Lindhard–Scharff–Schiøtt range scaling: a guided derivation

An ion of atomic number Z₁, mass M₁ and energy E moves through a target whose atoms (Z₂, M₂) have number density N. The aim is its total path length R, measured along the track until it stops. Cover the lines after each "Predict" until you have an answer.

PREMISES

P1. The target is amorphous: its atoms are at rest and randomly placed, and the ion meets them in independent, classical, non-relativistic elastic collisions.

P2. The repulsive potential is V(r) = (Z₁Z₂κ/r) φ(r/a), with κ = e²/(4πε₀) and ε₀ the vacuum permittivity. The function φ is the same for all pairs. It starts at φ(0) = 1 and decreases to zero fast enough for the integral in Step 3 to converge. The screening length is
a = ½(3π/4)^(2/3) a₀/√ζ, ζ = Z₁^(2/3) + Z₂^(2/3),
where a₀ is the Bohr radius.

P3. Electrons take energy separately from the elastic collisions, with stopping cross-section S_e = K√E and K > 0.

P4. Energy loss is continuous and equals its mean: −dE/dR = N(S_n + S_e), where S_n is the elastic (nuclear) stopping cross-section.

STEP 1. Energy given to one target atom

The centre of mass moves at V_c = M₁v/(M₁+M₂), where v is the ion speed. In the centre-of-mass frame the target atom keeps the speed V_c and its velocity turns by the angle θ. Its velocity therefore changes by 2V_c sin(θ/2). Since it began at rest in the laboratory, it gains

T = ½M₂(2V_c)² sin²(θ/2) = γE sin²(θ/2), γ = 4M₁M₂/(M₁+M₂)².

STEP 2. The deflection in reduced variables

The energy of relative motion is E_c = E M₂/(M₁+M₂). Conservation of energy and of angular momentum at impact parameter b gives

θ = π − 2b ∫ dr / (r² √(1 − V(r)/E_c − b²/r²)),

with r running from the turning point to infinity.

Predict: measure lengths in units of a. Which single combination then carries the energy, the charges and the masses?

Put r = ax and b = aβ. Then V/E_c = φ(x)/(εx), with

ε = E/E*, E* = Z₁Z₂κ(M₁+M₂)/(aM₂).

The turning point also follows from ε and β, so θ = θ(ε, β) for every pair.

STEP 3. Nuclear stopping

On a path dR the ion meets N·2πb db·dR atoms at impact parameters between b and b + db. Hence

S_n = ∫ T 2πb db = 2πa²γE ∫₀^∞ sin²(θ/2) β dβ.

Predict: which length unit removes a, γ and N from the energy-loss equation?

Define

ρ = πa²γNR = 4πa²NR M₁M₂/(M₁+M₂)².

Dividing P4 by E* and by dρ/dR = πa²γN gives

−dε/dρ = (S_n + S_e)/(πa²γE*).

Because E/E* = ε, the nuclear part is

s_n(ε) = 2ε ∫₀^∞ sin²(θ(ε, β)/2) β dβ.

It contains no separate charge or mass.

STEP 4. Electronic stopping

With √E = √E* √ε, the electronic part is

K√E/(πa²γE*) = k√ε, k = K/(πa²γ√E*).

The number k depends on the ion–target pair and not on the energy.

STEP 5. The range integral

The equation of motion is now −dε/dρ = s_n(ε) + k√ε.

Predict: what are the limits when the ion is followed until it stops?

The reduced energy falls from ε to 0 while the path grows from 0 to ρ. Separating the variables gives

ρ(ε) = ∫₀^ε dt / (s_n(t) + k√t).

The lower limit causes no divergence: s_n ≥ 0, so the integrand is at most 1/(k√t) and ρ ≤ 2√ε/k.

This is the scaling law. For a fixed φ, the curves ρ(ε) form a one-parameter family labelled by k. Two pairs with equal k share one curve and differ in the units E* and 1/(πa²γN).

STEP 6. A value for k

Adopt the Lindhard–Scharff law for v < v₀Z₁^(2/3), with v₀ = κ/ħ:

S_e = 8πZ₁^(1/6) κa₀ Z₁Z₂ ζ^(−3/2) v/v₀.

Since v = √(2E/M₁), this has the form required by P3. Inserting K, γ and E* into k gives

k = 2√2 Z₁^(1/6) √(Z₁Z₂) ζ^(−3/2) · [√κ a₀/(v₀a^(3/2))] · (M₁+M₂)^(3/2)/(M₁^(3/2) M₂^(1/2)).

Two substitutions remove the bracket: a^(3/2) = (3π/(8√2)) a₀^(3/2) ζ^(−3/4), and κ = mₑv₀²a₀, where mₑ is the electron mass. The result is

k = (32/(3π)) Z₁^(1/6) √(Z₁Z₂) ζ^(−3/4) √(mₑ(M₁+M₂)³/(M₁³M₂)).

STEP 7. An explicit screening function

A number for R requires a definite φ. Take the model

φ(x) = 1 − x/χ for x < χ, and φ(x) = 0 for x ≥ χ,

with an assumed cut-off χ = 2. The potential is then a Coulomb potential shifted to reach zero at r = χa.

Predict: what is θ for β > χ?

It is zero, because the ion misses the potential. For β ≤ χ put u = 1/x, w = β/χ and λ = 1/(2χε). The part of the orbit outside the cut-off contributes

β ∫₀^(1/χ) du/√(1 − β²u²) = arcsin w.

Inside, the expression under the root is 1 + 2λ − u/ε − β²u². Completing the square and integrating from u = 1/χ to the turning point gives

π/2 − arcsin A, A = (w² + λ)/Q, Q = √(λ² + (1+2λ)w²).

Therefore θ/2 = π/2 − arcsin w − (π/2 − arcsin A) = arcsin A − arcsin w. Since √(1 − A²) = w√(1 − w²)/Q, the sine of this difference is

sin(θ/2) = √(1 − w²) [(w² + λ) − w²]/Q = λ√(1 − w²)/Q.

A head-on collision (w = 0) gives θ = π, and a grazing one (w = 1) gives θ = 0.

Now insert this into s_n with y = w², using εχ²λ² = 1/(4ε):

s_n = (1/(4ε)) ∫₀¹ (1 − y) dy/(λ² + (1+2λ)y)
= (1/(4ε)) [2((1+λ)/(1+2λ))² ln((1+λ)/λ) − 1/(1+2λ)].

Let z = 1/(1+2λ) = χε/(1+χε). Then (1+λ)/(1+2λ) = (1+z)/2 and ln((1+λ)/λ) = 2 artanh z, so

s_n(ε) = [(1+z)² artanh z − z]/(4ε).

STEP 8. Aluminium in an amorphous-carbon layer

The inputs are Z₁ = 13, Z₂ = 6, M₁ = 26.98 amu and M₂ = 12.01 amu. The model layer has an assumed density N = 10²³ cm⁻³ and is thick enough to contain the whole track. The formulas above give

a = 15.8 pm
γ = 0.853
E* = 23.1 keV
k = 0.105
1/(πa²γN) = 15.0 nm per unit of ρ

At the highest energy used here, 200 keV, the ion speed is 0.547 v₀. This is below the limit Z₁^(2/3) v₀ = 5.53 v₀ set in Step 6, and the speed falls along the track.

Predict: which kind of stopping is larger at each end of the range from 20 to 200 keV?

The substitution t = y² removes the square-root singularity of the bound in Step 5:

ρ(ε) = ∫₀^√ε 2y dy/(s_n(y²) + ky).

Numerical integration gives:

E = 20 keV: ε = 0.865, s_n = 0.394, k√ε = 0.0980, ρ = 4.00, R = 60.1 nm
E = 60 keV: ε = 2.59, s_n = 0.315, k√ε = 0.170, ρ = 7.49, R = 113 nm
E = 200 keV: ε = 8.65, s_n = 0.168, k√ε = 0.310, ρ = 20.3, R = 305 nm

Nuclear stopping is the larger at the lowest energy, and electronic stopping is the larger at the highest.

The two stopping curves cross between 60 and 200 keV, where electronic stopping overtakes nuclear stopping. They show s_n and k√ε against the ion energy E for aluminium in carbon, with χ = 2 and k = 0.105 held fixed.

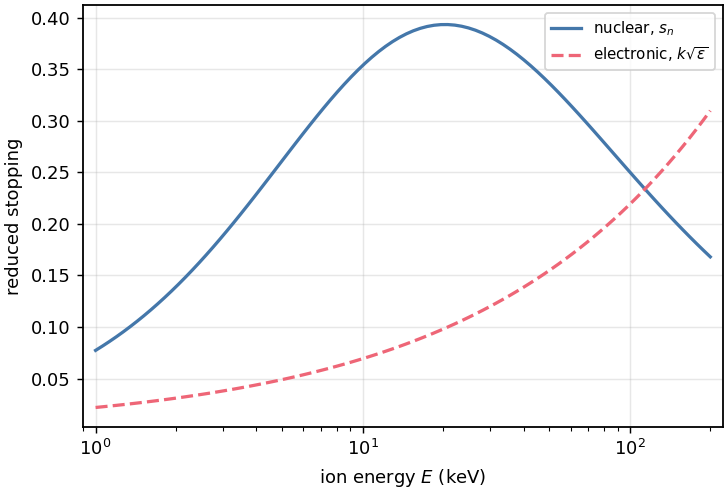

As a check on the scaling, the unscaled integral R = ∫₀^E dE′/(N[S_n(E′) + S_e(E′)]) at 200 keV gives 305 nm, in agreement with the last line.

These path lengths belong to the model with the assumed χ and N. Since the straight-line distance between the ends of a track cannot exceed its length, R is an upper bound on the depth at which the model ion stops.